# Direct flux of sputtered Cu atoms at the floor centre of a trench and a round via

## Question

Neutral Cu atoms arrive at a wafer that carries a round via of diameter 5 µm and depth 50 µm, and a long trench of the same width and depth. Let $W$ be the width or diameter, $H$ the depth and $\alpha=H/W$ the aspect ratio. Let $J$ be the number of atoms that land at the floor centre per unit area and time, and $J_0$ the same quantity on the open wafer surface.

(a) Derive $J/J_0$ for both features by integrating over arrival directions. (7 marks)

(b) Derive both ratios again by counting atoms that cross surfaces, without an integral over directions. (8 marks)

(c) Evaluate the ratios, the initial growth rates on the floor, and the number of paths that a Monte Carlo estimate needs. (3 marks)

(d) State what each route assumes. (2 marks)

**Result to be shown**

$$
\left(\frac{J}{J_0}\right)_{\text{trench}}=\frac{1}{\sqrt{1+4\alpha^2}},\qquad
\left(\frac{J}{J_0}\right)_{\text{hole}}=\frac{1}{1+4\alpha^2}.
$$

**Model.** The atoms that move towards the wafer are assumed to have a velocity distribution $f$ that is steady, the same everywhere above the wafer, and dependent on the speed $v$ alone. Here $f\,d^3v$ is the number of atoms per unit volume with velocities in $d^3v$. The atoms fly in straight lines without collisions, and each one stays where it first lands. The walls are vertical, the floor and the wafer surface are flat and horizontal, and the trench is infinitely long. The geometry is that of the empty feature, before any film has grown.

The height $z$ is measured upwards from the floor. The point $P$ is the floor centre: the centre of the circular floor, or a point on the midline of the trench floor.

## (a) First route: integral over arrival directions

**Step 1: flux as a directional integral.** Describe each arriving atom by the direction from $P$ back towards its origin, which is opposite to its velocity. Let $\theta$ be the angle between this direction and the upward normal. Atoms with speeds in $dv$ and directions in the solid angle $d\Omega$ contribute

$$
dJ=(v\cos\theta)\,f(v)\,v^2\,dv\,d\Omega .
$$

In free flight $f$ keeps its value along a path. At $P$ it therefore equals its value above the wafer for each direction that leads out through the mouth. It is zero for each direction that leads to a wall, because walls emit nothing. With $K=\int_0^\infty v^3 f(v)\,dv$,

$$
J=K\int_{\text{visible}}\cos\theta\,d\Omega .
$$

**Step 2: open surface.** The whole upper hemisphere is visible, so

$$
J_0=K\int_0^{2\pi}d\varphi\int_0^{\pi/2}\cos\theta\sin\theta\,d\theta=\pi K .
$$

The speed distribution enters through $K$ alone and cancels in $J/J_0$.

**Step 3: round hole.** A line from $P$ at angle $\theta$ reaches the height $H$ at the lateral distance $H\tan\theta$. It clears the wall if this distance is less than $W/2$. The visible directions thus fill a cone of half-angle $\theta_0$ with

$$
\tan\theta_0=(W/2)/H=\frac{1}{2\alpha}.
$$

The flux is

$$
J=2\pi K\int_0^{\theta_0}\cos\theta\sin\theta\,d\theta=\pi K\sin^2\theta_0 .
$$

Division by $J_0$ and the identity $\sin^2\theta_0=\tan^2\theta_0/(1+\tan^2\theta_0)$ give

$$
\frac{J}{J_0}=\frac{1/(4\alpha^2)}{1+1/(4\alpha^2)}=\frac{1}{1+4\alpha^2}.
$$

**Step 4: trench.** Let $x$ run across the trench and $y$ along it. Write the unit vector from $P$ towards the origin of the atom as

$$
(u_x,u_y,u_z)=(\cos\eta\sin\phi,\ \sin\eta,\ \cos\eta\cos\phi).
$$

Here $\eta$ is the inclination towards the trench axis, and $\phi$ is the angle from the vertical after projection onto the cross-section. In these angles

$$
d\Omega=\cos\eta\,d\eta\,d\phi,\qquad \cos\theta=u_z=\cos\eta\cos\phi .
$$

The line reaches the height $H$ at $x=H\,u_x/u_z=H\tan\phi$. Its displacement along $y$ meets no wall. The visible directions are therefore $-\pi/2<\eta<\pi/2$ and $|\phi|<\phi_0$, with $\tan\phi_0=1/(2\alpha)$. Hence

$$
J=K\int_{-\pi/2}^{\pi/2}\cos^2\eta\,d\eta\int_{-\phi_0}^{\phi_0}\cos\phi\,d\phi
=K\cdot\frac{\pi}{2}\cdot 2\sin\phi_0=\pi K\sin\phi_0 ,
$$

and

$$
\frac{J}{J_0}=\sin\phi_0=\frac{\tan\phi_0}{\sqrt{1+\tan^2\phi_0}}=\frac{1}{\sqrt{1+4\alpha^2}} .
$$

## (b) Second route: counting atoms across surfaces

**Step 1: a comparison gas.** Remove the wafer and fill all space with a uniform, collisionless gas whose distribution is the same $f(v)$, now for every direction of motion. This gas is steady, since free flight leaves a uniform distribution unchanged. Because it is isotropic, the number of atoms that cross a flat surface from one side, per unit area and time, is $J_0$ for every orientation of the surface.

In the real feature, the atoms that land directly on a floor element are those that cross the mouth downwards and then reach the element in a straight line. The comparison gas has the same downward crossings of the mouth. The interior of each feature is convex, so a straight line from the mouth to the floor meets no wall. The required flux is thus the rate at which comparison atoms cross first the mouth and then the floor element.

**Step 2: rule for a triangular prism.** Consider an infinitely long prism parallel to the trench. Its cross-section is a triangle with sides $a$, $b$ and $c$. Let $N_{ab}$ be the number of atoms, per unit time and unit length of prism, that enter through face $a$ and leave through face $b$.

An atom that enters through one face leaves through one of the other two. Reversal of all velocities leaves the gas unchanged, so $N_{ab}=N_{ba}$, and likewise for the other pairs. Translation along the prism also leaves the gas unchanged, so the count per unit length is the same at entry and at exit. The atoms that enter through each face then obey

$$
N_{ab}+N_{ac}=J_0a,\qquad N_{ab}+N_{bc}=J_0b,\qquad N_{ac}+N_{bc}=J_0c .
$$

Adding the first two equations and subtracting the third gives

$$
N_{ab}=\frac{J_0}{2}\,(a+b-c).
$$

**Step 3: trench.** Take a floor strip of width $\delta<W$ centred on the midline. In the cross-section, the mouth has the end points $M_1=(-W/2,H)$ and $M_2=(W/2,H)$. The strip has the end points $S_1=(-\delta/2,0)$ and $S_2=(\delta/2,0)$. Define the two lengths

$$
s=|M_1S_1|=|M_2S_2|=\sqrt{H^2+\tfrac14(W-\delta)^2},
$$

$$
\ell=|M_1S_2|=|M_2S_1|=\sqrt{H^2+\tfrac14(W+\delta)^2}.
$$

Atoms enter the quadrilateral $M_1M_2S_2S_1$ through the mouth at the rate $J_0W$ per unit length. They leave through the strip or through one of the slanted sides.

Those that leave through $M_2S_2$ stay within the triangle $M_1M_2S_2$, whose sides are $W$, $s$ and $\ell$. By Step 2 their rate is $J_0(W+s-\ell)/2$. By mirror symmetry the same rate leaves through $M_1S_1$. The rate through the strip is therefore

$$
N_{\text{strip}}=J_0W-J_0(W+s-\ell)=J_0(\ell-s).
$$

Since $\ell^2-s^2=W\delta$, this equals $J_0W\delta/(\ell+s)$. Division by the strip width and the limit $\delta\to0$ give

$$
\frac{J}{J_0}=\lim_{\delta\to0}\frac{W}{\ell+s}
=\frac{W}{2\sqrt{H^2+W^2/4}}=\frac{1}{\sqrt{1+4\alpha^2}} .
$$

**Step 4: a sphere for the round hole.** Draw a sphere of radius $\rho$ that touches the floor plane at $P$, has its centre on the hole axis above $P$, and passes through the circular rim of the mouth. The rim lies at height $H$ and at distance $W/2$ from the axis, so

$$
\frac{W^2}{4}+(H-\rho)^2=\rho^2
\quad\Longrightarrow\quad
2\rho=\frac{H^2+W^2/4}{H}.
$$

A line that rises from $P$ at angle $\theta$ to the vertical meets the sphere again after the length $2\rho\cos\theta$, at the height $2\rho\cos^2\theta$. This height decreases as $\theta$ grows towards $\pi/2$, and it equals $H$ for the line through the rim. The lines through the mouth are thus the lines that meet the spherical cap above the plane $z=H$. The atoms that reach $P$ through the mouth are those that enter the sphere through this cap.

**Step 5: exchange between elements of the sphere.** Let $I$ be the number of atoms per unit time, unit solid angle and unit area perpendicular to their motion. In the comparison gas $I$ is the same for all directions. Take two elements $dS$ and $dS'$ of the sphere, joined by a chord of length $r$. The chord makes the same angle $\psi$ with both normals, and $r=2\rho\cos\psi$. The rate of atoms that enter through $dS$ and leave through $dS'$ is

$$
dN=I\,(\cos\psi\,dS)\,\frac{\cos\psi\,dS'}{r^2}=\frac{I}{4\rho^2}\,dS\,dS' .
$$

The angle has cancelled. Summed over the whole sphere, of area $4\pi\rho^2$, the rate that leaves through $dS'$ is $\pi I\,dS'$. By Step 1 it is also $J_0\,dS'$. Hence $I=J_0/\pi$ and

$$
dN=J_0\,dS'\,\frac{dS}{4\pi\rho^2} .
$$

Each element of the sphere thus receives atoms from any part of the sphere in proportion to the area of that part.

**Step 6: round hole.** At $P$ the sphere is tangent to the floor, so $dS'$ is there a floor element. The cap has the height $2\rho-H$ and the area $2\pi\rho(2\rho-H)$. Therefore

$$
\frac{J}{J_0}=\frac{2\pi\rho(2\rho-H)}{4\pi\rho^2}=1-\frac{H}{2\rho}
=1-\frac{H^2}{H^2+W^2/4}=\frac{W^2/4}{H^2+W^2/4}=\frac{1}{1+4\alpha^2} .
$$

Both routes give the stated result. At equal $\alpha$ the ratio for the hole is the square of the ratio for the trench.

Both flux ratios stay close to 1 in shallow features and fall as $\alpha$ grows, the one for the round hole more steeply than the one for the trench. The curves show the two results for $J/J_0$ against $\alpha$ on logarithmic axes, and the vertical line marks the given features with $\alpha=$ 10.

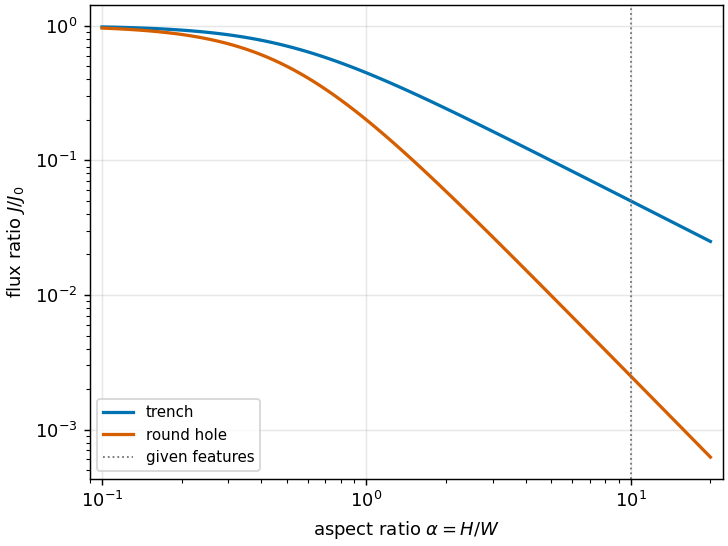

## (c) Numerical values

**Flux ratios.** The dimensions give $\alpha=$ 10. The half-angle of the visible cone in the via is $\theta_0=\arctan[1/(2\alpha)]=$ 2.86°.

**Growth rates.** Let the film on the open surface grow at the given rate of 2 nm/s. If the film has the same number of atoms per unit volume on the floor and on the open surface, the growth rates stand in the ratio $J/J_0$. This holds at the start of deposition, while the geometry is still that of the empty feature.

**Monte Carlo paths.** Start $n$ independent paths at $P$ and trace them backwards. Choose their directions with the probability $\cos\theta\,d\Omega/\pi$ over the upper hemisphere. By part (a), each path leaves through the mouth with the probability $p=J/J_0$. The number of escapes is binomial, with mean $np$ and variance $np(1-p)$. The escaped fraction estimates $p$ with the relative standard deviation

$$
\varepsilon=\sqrt{\frac{1-p}{np}} ,\qquad\text{so that}\qquad n=\frac{1-p}{p\,\varepsilon^2}.
$$

Insertion of the two results gives

$$
n_{\text{hole}}=\frac{4\alpha^2}{\varepsilon^2},\qquad
n_{\text{trench}}=\frac{\sqrt{1+4\alpha^2}-1}{\varepsilon^2}.
$$

The last row of the table is for a required $\varepsilon=$ 0.01.

| Quantity at the floor centre | Trench | Round via |
|---|---|---|
| $J/J_0$ | 0.0499 | 0.00249 |
| Initial growth rate in nm/s | 0.0999 | 0.00499 |
| Number of paths $n$ | 1.90 × 10⁵ | 4.00 × 10⁶ |

These are results of the model with its assumed isotropic distribution. No property of copper enters the flux ratios, which depend on $\alpha$ alone.

## (d) What each route assumes

**Both routes** use the following premises:

- the distribution of the incoming atoms is steady, uniform above the wafer and independent of direction;
- the atoms fly straight, without collisions or forces;
- no atom is re-emitted from a wall or from the floor;
- the walls are vertical, the trench is infinitely long, and the deposited film has not changed the geometry.

**The first route** uses the conservation of $f$ along a free path and a finite integral $K$. It needs isotropy for the incoming directions alone. If $f$ is replaced by $f(v)\,g(\theta)$, Step 1 still holds with the factor $g(\theta)$ inside the integral over directions. The closed results above belong to constant $g$.

**The second route** uses isotropy over all directions, which the comparison gas supplies. For the trench it needs $J_0$ to be the same for every tilt of a surface, and it needs symmetry under reversal of the velocities and under translation along the trench. For the hole it needs a circular rim and a point $P$ on the axis, so that one sphere can touch the floor at $P$ and contain the whole rim. An incoming distribution that depends on $\theta$ removes the equal crossing rates, and the counting rules of Steps 2 and 5 then lose their premise.